\section*{Margin comments on the field-induced dephasing rate of a narrow wire}

\paragraph{The line under comment.}
A diffusive strip of width $W$ lies in a perpendicular field $B$. Its cooperon, the interference term of a closed path and its reverse, decays at the extra rate
\begin{equation}
\frac{1}{\tau_B}=\frac{D e^2B^2W^2}{3\hbar^2},\qquad W\ll l_B=\sqrt{\hbar/(eB)} .
\label{coop}
\end{equation}
Here $D$ is the diffusion constant. The comments below ask which rate belongs to the diffuson, the term that correlates the conductance at two different fields, and what becomes of the 3.

\paragraph{Conventions and premises.}
Units are SI, $e>0$, and the electron has charge $-e$. The strip runs along $x$, occupies $|y|<W/2$, and the field points along $z$. The mean free path is far below $W$. The phase-coherence length $L_\varphi=\sqrt{D\tau_\varphi}$ lies far above $W$ and far below the length of the strip, and the thickness does not exceed $W$. Phase breaking enters as a constant rate $1/\tau_\varphi$. Scattering does not act on the spin, and the Zeeman energy is left out, so that spin supplies a constant factor.

\paragraph{Where the rate enters the fluctuations.}
Let $\delta G(B)$ be the deviation of the two-terminal conductance from its average over impurity positions, and let
\begin{equation}
F(B_1,B_2)=\langle\delta G(B_1)\,\delta G(B_2)\rangle=F_D+F_C ,
\label{F}
\end{equation}
where $F_D$ comes from diffusons and $F_C$ from cooperons. For each part the starting point is the standard diagrammatic form
\begin{equation}
F_{D,C}=\int dE\,K(E)\int\frac{dk}{2\pi}\left[a|P|^2+b\,\mathrm{Re}\,P^2\right],\qquad
P=\frac{1}{Dk^2+\gamma-iE/\hbar} .
\label{start}
\end{equation}
The constants $a$ and $b$ are the same for both parts, $K$ is the thermal kernel with a width of order $k_BT$, and $\gamma$ is $1/\tau_\varphi$ plus the field-induced rate of the part in question. One transverse mode is kept, which presumes $k_BT\ll\pi^2\hbar D/W^2$.

Take also $k_BT\gg\hbar\gamma$. Then $K(E)$ may be replaced by $K(0)$. With $\Gamma=Dk^2+\gamma$ the energy integrals are
\begin{equation}
\int_{-\infty}^{\infty}\frac{dE}{\Gamma^2+E^2/\hbar^2}=\frac{\pi\hbar}{\Gamma},\qquad
\int_{-\infty}^{\infty}dE\;\mathrm{Re}\,\frac{1}{(\Gamma-iE/\hbar)^2}=0 .
\label{energy}
\end{equation}
The second vanishes because, with $u=E/\hbar$, its integrand is the derivative of $u/(\Gamma^2+u^2)$, which goes to zero at both ends. The constant $b$ therefore drops out, and the remaining integral over $k$ gives
\begin{equation}
F_{D,C}\propto\int_{-\infty}^{\infty}\frac{dk}{Dk^2+\gamma}=\frac{\pi}{\sqrt{D\gamma}} .
\label{root}
\end{equation}
If $1/\tau_D$ denotes the field-induced rate of the diffuson, then
\begin{equation}
\frac{F_D(\Delta B)}{F_D(0)}=\left(1+\frac{\tau_\varphi}{\tau_D}\right)^{-1/2},\qquad \Delta B=B_1-B_2 .
\label{shape}
\end{equation}
The correlation field $B_c$ is defined as the $\Delta B$ at which this ratio is $1/2$. It follows from $\tau_\varphi/\tau_D=3$.

\section*{An attempt that is wrong}

\paragraph{Marked as wrong from here to the next heading.}
The diffuson obeys a diffusion equation in the same strip as the cooperon. It depends on the field difference, so $B$ in (\ref{coop}) is replaced by $\Delta B$:
\begin{equation}
\frac{1}{\tau_D}=\frac{De^2(\Delta B)^2W^2}{3\hbar^2}\qquad\mbox{(wrong)} .
\label{wrongrate}
\end{equation}
Setting $\tau_\varphi/\tau_D=3$ and using $D\tau_\varphi=L_\varphi^2$ gives $e^2B_c^2W^2L_\varphi^2=9\hbar^2$, hence
\begin{equation}
B_c=\frac{3\hbar}{eWL_\varphi}\qquad\mbox{(wrong)} .
\label{wrongBc}
\end{equation}

\section*{The symptom}

\paragraph{A difference that must vanish does not.}
The two-terminal conductance obeys the Onsager--Casimir relation $G(B)=G(-B)$ for every arrangement of the impurities. Hence $\delta G(B)-\delta G(-B)$ is zero, and so is its variance,
\begin{equation}
V=F(B,B)+F(-B,-B)-2F(B,-B) .
\label{V}
\end{equation}
This gives a test of (\ref{wrongrate}) that needs no new calculation. Measure $F$ in units of $F_D(0)$ and write $\xi=\tau_\varphi/\tau_B$, with $\tau_B$ from (\ref{coop}).

At equal fields the diffuson feels no field and contributes 1. The cooperon has the rate (\ref{coop}) and contributes $(1+\xi)^{-1/2}$. The same holds when both fields are reversed.

At opposite fields the roles change. Reversing both the path and the field leaves the phase as it was, so the two phases in the cooperon cancel and it contributes 1. The diffuson has $\Delta B=2B$. According to (\ref{wrongrate}) its rate is $4/\tau_B$, and it contributes $(1+4\xi)^{-1/2}$. Thus
\begin{equation}
V=2\left[(1+\xi)^{-1/2}-(1+4\xi)^{-1/2}\right]\qquad\mbox{(wrong)} ,
\label{wrongV}
\end{equation}
which is positive for every $B\neq0$. The attempt assigns a spread to a quantity that is zero in each sample.

\paragraph{What the symptom already says about the cure.}
The variance vanishes if the diffuson at $\Delta B=2B$ has the rate $1/\tau_B$. For a rate proportional to $(\Delta B)^2$, this fixes the coefficient: $c\,(2B)^2=B^2/3$ gives $c=1/12$.

\section*{The faulty line}

\paragraph{The replacement $B\to\Delta B$.}
The fault lies in (\ref{wrongrate}). The factor $1/3$ in (\ref{coop}) is not purely geometrical. It is the product of a geometrical $1/12$ and a 4, and the 4 is the square of the doubled charge of the cooperon at equal fields. The replacement changes the field to that of the diffuson but leaves the cooperon's charge in place. The steps from (\ref{wrongrate}) to (\ref{wrongBc}) are sound and pass the fault on.

\section*{The mended derivation}

\paragraph{Counting the phases.}
Let $\mathbf A_1$ and $\mathbf A_2$ be the vector potentials of $B_1$ and $B_2$. Along a path, an amplitude in the first field gains the phase $-(e/\hbar)\int\mathbf A_1\cdot d\mathbf l$. The diffuson multiplies it by the complex conjugate of the amplitude for the same path, run in the same direction in the second field. The cooperon uses the complex conjugate for the reversed path. Reversal changes the sign of the line integral, so the total phases are
\begin{equation}
\phi_{D}=-\frac e\hbar\int(\mathbf A_1-\mathbf A_2)\cdot d\mathbf l,\qquad
\phi_{C}=-\frac e\hbar\int(\mathbf A_1+\mathbf A_2)\cdot d\mathbf l .
\label{phases}
\end{equation}
Both describe a particle of charge magnitude $e$. The field is $b=B_1-B_2$ for the diffuson and $b=B_1+B_2$ for the cooperon. At $B_1=B_2=B$ the cooperon has $b=2B$, which is equivalent to charge $2e$ in the field $B$.

\paragraph{A second bookkeeping for the same diffuson.}
One may assign charge $2e$ to both objects if the fields are halved: $(B_1-B_2)/2$ for the diffuson and $(B_1+B_2)/2$ for the cooperon. Since $(2e)^2(\Delta B/2)^2=e^2(\Delta B)^2$, the rates are unchanged. Line (\ref{wrongrate}) mixes the two schemes, taking $2e$ from one and the full $\Delta B$ from the other.

\paragraph{From phases to an eigenvalue.}
Choose the gauge $a_x=-by$, $a_y=0$, for which $\partial_xa_y-\partial_ya_x=b$. The sum over diffusive paths, each weighted with its phase factor, obeys
\begin{equation}
\partial_tP=D\left(\nabla+\frac{ie}{\hbar}\mathbf a\right)^2P,\qquad
\partial_yP=0\ \mbox{ at }\ y=\pm W/2 .
\label{diffusion}
\end{equation}
The boundary condition states that no current leaves through the edges, and it has this simple form because $a_y=0$. For $P\propto e^{ikx}f(y)$ the decay rates are the eigenvalues of
\begin{equation}
D\left[-\partial_y^2+(k-\kappa y)^2\right],\qquad \kappa=\frac{eb}{\hbar} .
\label{operator}
\end{equation}

\paragraph{The average that gives 12.}
At $\kappa=0$ the lowest transverse mode is constant across the strip. First-order perturbation theory averages $(k-\kappa y)^2$ over the width:
\begin{equation}
\frac1W\int_{-W/2}^{W/2}(k-\kappa y)^2\,dy=k^2+\frac{\kappa^2W^2}{12} .
\label{average}
\end{equation}
The part independent of $k$ is the field-induced rate,
\begin{equation}
\frac1{\tau(b)}=\frac{De^2b^2W^2}{12\hbar^2} .
\label{general}
\end{equation}
With $b=2B$ it reproduces (\ref{coop}). With $b=\Delta B$ it gives the diffuson rate
\begin{equation}
\frac1{\tau_D}=\frac{De^2(\Delta B)^2W^2}{12\hbar^2} .
\label{rightrate}
\end{equation}

\paragraph{Does the answer depend on where $\mathbf A$ vanishes?}
Put the zero of $a_x$ at $y_0$ instead of at the centre. The average becomes $(k+\kappa y_0)^2+\kappa^2W^2/12$. The shift of $k$ disappears in the integral over all $k$ in (\ref{root}), and the rate stays the same. Averaging $a_x^2$ at $k=0$ alone would add $\kappa^2y_0^2$. That shortcut gives the rate if the average of $a_x$ over the width is zero.

\paragraph{What happens to the cross term.}
The term $-2k\kappa y$ averages to zero, but it acts in second order, which is again of order $\kappa^2$. To find its effect, solve $-g''=y$ with $g'(\pm W/2)=0$. The odd solution is $g=W^2y/8-y^3/6$. The second-order shift of the eigenvalue, divided by $D$, is
\begin{equation}
-4k^2\kappa^2\,\frac1W\int_{-W/2}^{W/2}y\,g\,dy=-\frac{k^2\kappa^2W^4}{30} .
\label{cross}
\end{equation}
It is proportional to $k^2$. It therefore lowers the diffusion constant along the strip by the fraction $\kappa^2W^4/30$ and leaves the rate (\ref{general}) untouched at order $\kappa^2$. Since $\kappa W^2=W^2/l_b^2$ with $l_b=\sqrt{\hbar/(e|b|)}$, the fraction tends to zero for $W\ll l_b$.

\paragraph{The same 12 from a random walk.}
The phase of a path is, up to its sign, $\kappa\int y\,dx$ in the chosen gauge. Motion along $x$ is independent of motion along $y$. For a given history $y(t')$ the phase is thus Gaussian with variance $2D\kappa^2\int_0^ty^2dt'$. For $t\gg W^2/D$ the walker has sampled the width evenly, and the mean of $y^2$ is $W^2/12$. The average phase factor is the exponential of minus half the variance. To order $\kappa^2$ in the exponent this is $\exp(-D\kappa^2W^2t/12)$, in agreement with (\ref{general}).

\paragraph{The correlation field.}
Insert (\ref{rightrate}) into the condition $\tau_\varphi/\tau_D=3$. Then $e^2B_c^2W^2L_\varphi^2=36\hbar^2$, and
\begin{equation}
B_c=\frac{6\hbar}{eWL_\varphi} .
\label{rightBc}
\end{equation}
The symptom is gone as well: at $\Delta B=2B$ the diffuson rate (\ref{rightrate}) equals $1/\tau_B$, so the two terms in the bracket of (\ref{wrongV}) become equal and $V=0$.

\section*{The size of the error in a wire}

\paragraph{The model.}
Consider a model of a silver wire, 100 nm wide, in a perpendicular field at 4 K. Its diffusion constant, 100 cm$^2$/s, and its phase-coherence length, 1000 nm, are assumed. They give $\tau_\varphi=L_\varphi^2/D=$ 100 ps. At half height $\gamma=4/\tau_\varphi$. The thermal energy is then 13.1 times $\hbar\gamma$, while $\pi^2\hbar D/W^2$ is 18.8 times the thermal energy. This is the order of energies that the derivation presumes.

\paragraph{Right and wrong side by side.}
The correlation field of the model is
\begin{center}
\begin{tabular}{lcc}
 & rate coefficient & $B_c$ (T)\\
wrong, (\ref{wrongBc}) & $1/3$ & 0.0197\\
mended, (\ref{rightBc}) & $1/12$ & 0.0395
\end{tabular}
\end{center}
The slip makes the rate four times too large at a given $\Delta B$ and the correlation field half as large as it should be. At the mended $B_c$, where the normalised correlator is $1/2$, the wrong rate would give 0.277.

The correlator with the wrong rate lies below the mended one at every $\Delta B\neq0$ and reaches half height at half the field difference. Plotted is the ratio (\ref{shape}) with the rates (\ref{wrongrate}) and (\ref{rightrate}), for $W=$ 100 nm and $L_\varphi=$ 1000 nm.

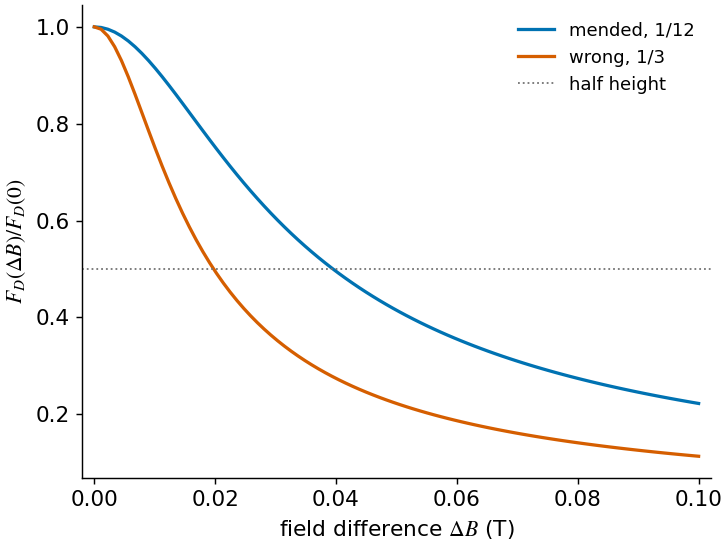

\paragraph{The error when the formula is read backwards.}
Suppose $L_\varphi$ is to be deduced from a correlation field equal to the mended value. Equation (\ref{rightBc}) returns the assumed length. Equation (\ref{wrongBc}) returns 500 nm, half of it. Since $\tau_\varphi=L_\varphi^2/D$, the deduced dephasing time falls to 25.0 ps, a quarter of the model's value.

\paragraph{The symptom in numbers.}
At $B=$ 0.01 T the model has $\xi=$ 0.769. Equation (\ref{wrongV}) then gives $V=$ 0.513 in units of $F_D(0)$, where reciprocity demands zero.

\paragraph{Is the strip narrow enough at $B_c$?}
From (\ref{rightBc}), $\kappa W^2=6W/L_\varphi$ at $\Delta B=B_c$, which is 0.600 here. The cross term (\ref{cross}) lowers the diffusion constant along the wire by 1.20 per cent. Diagonalising (\ref{operator}) at $k=0$ in the eight powers $1,y,\dots,y^7$ gives a lowest eigenvalue of 0.9994 times the averaged value $D\kappa^2W^2/12$. Neither correction resembles the factor of four made by the slip.

\section*{The same correction in other shapes}

\paragraph{A film in a parallel field.}
For a film of thickness $W$ in a field parallel to its plane, take $\mathbf a$ in the plane, perpendicular to the field, and proportional to the height above the mid-plane. The average over the thickness is again (\ref{average}). The coefficients are therefore $1/3$ for the cooperon at equal fields and $1/12$ for the diffuson.

\paragraph{A round wire in an axial field.}
For a wire of radius $R$ the potential of magnitude $br/2$ along the azimuth has no component through the surface and no divergence. Its linear term in the diffusion operator gives zero on a mode that is constant over the cross-section, so the average of the square suffices:
\begin{equation}
\frac{1}{\tau(b)}=\frac{De^2}{\hbar^2}\,\frac{2}{R^2}\int_0^R\left(\frac{br}{2}\right)^2r\,dr=\frac{De^2b^2R^2}{8\hbar^2} .
\label{round}
\end{equation}
The cooperon at equal fields has $b=2B$ and the coefficient $1/2$. The diffuson has $b=\Delta B$ and keeps $1/8$. The shape changes the geometrical number, while the ratio of four between the coefficients follows from (\ref{phases}) and is the same for the strip, the film and the round wire.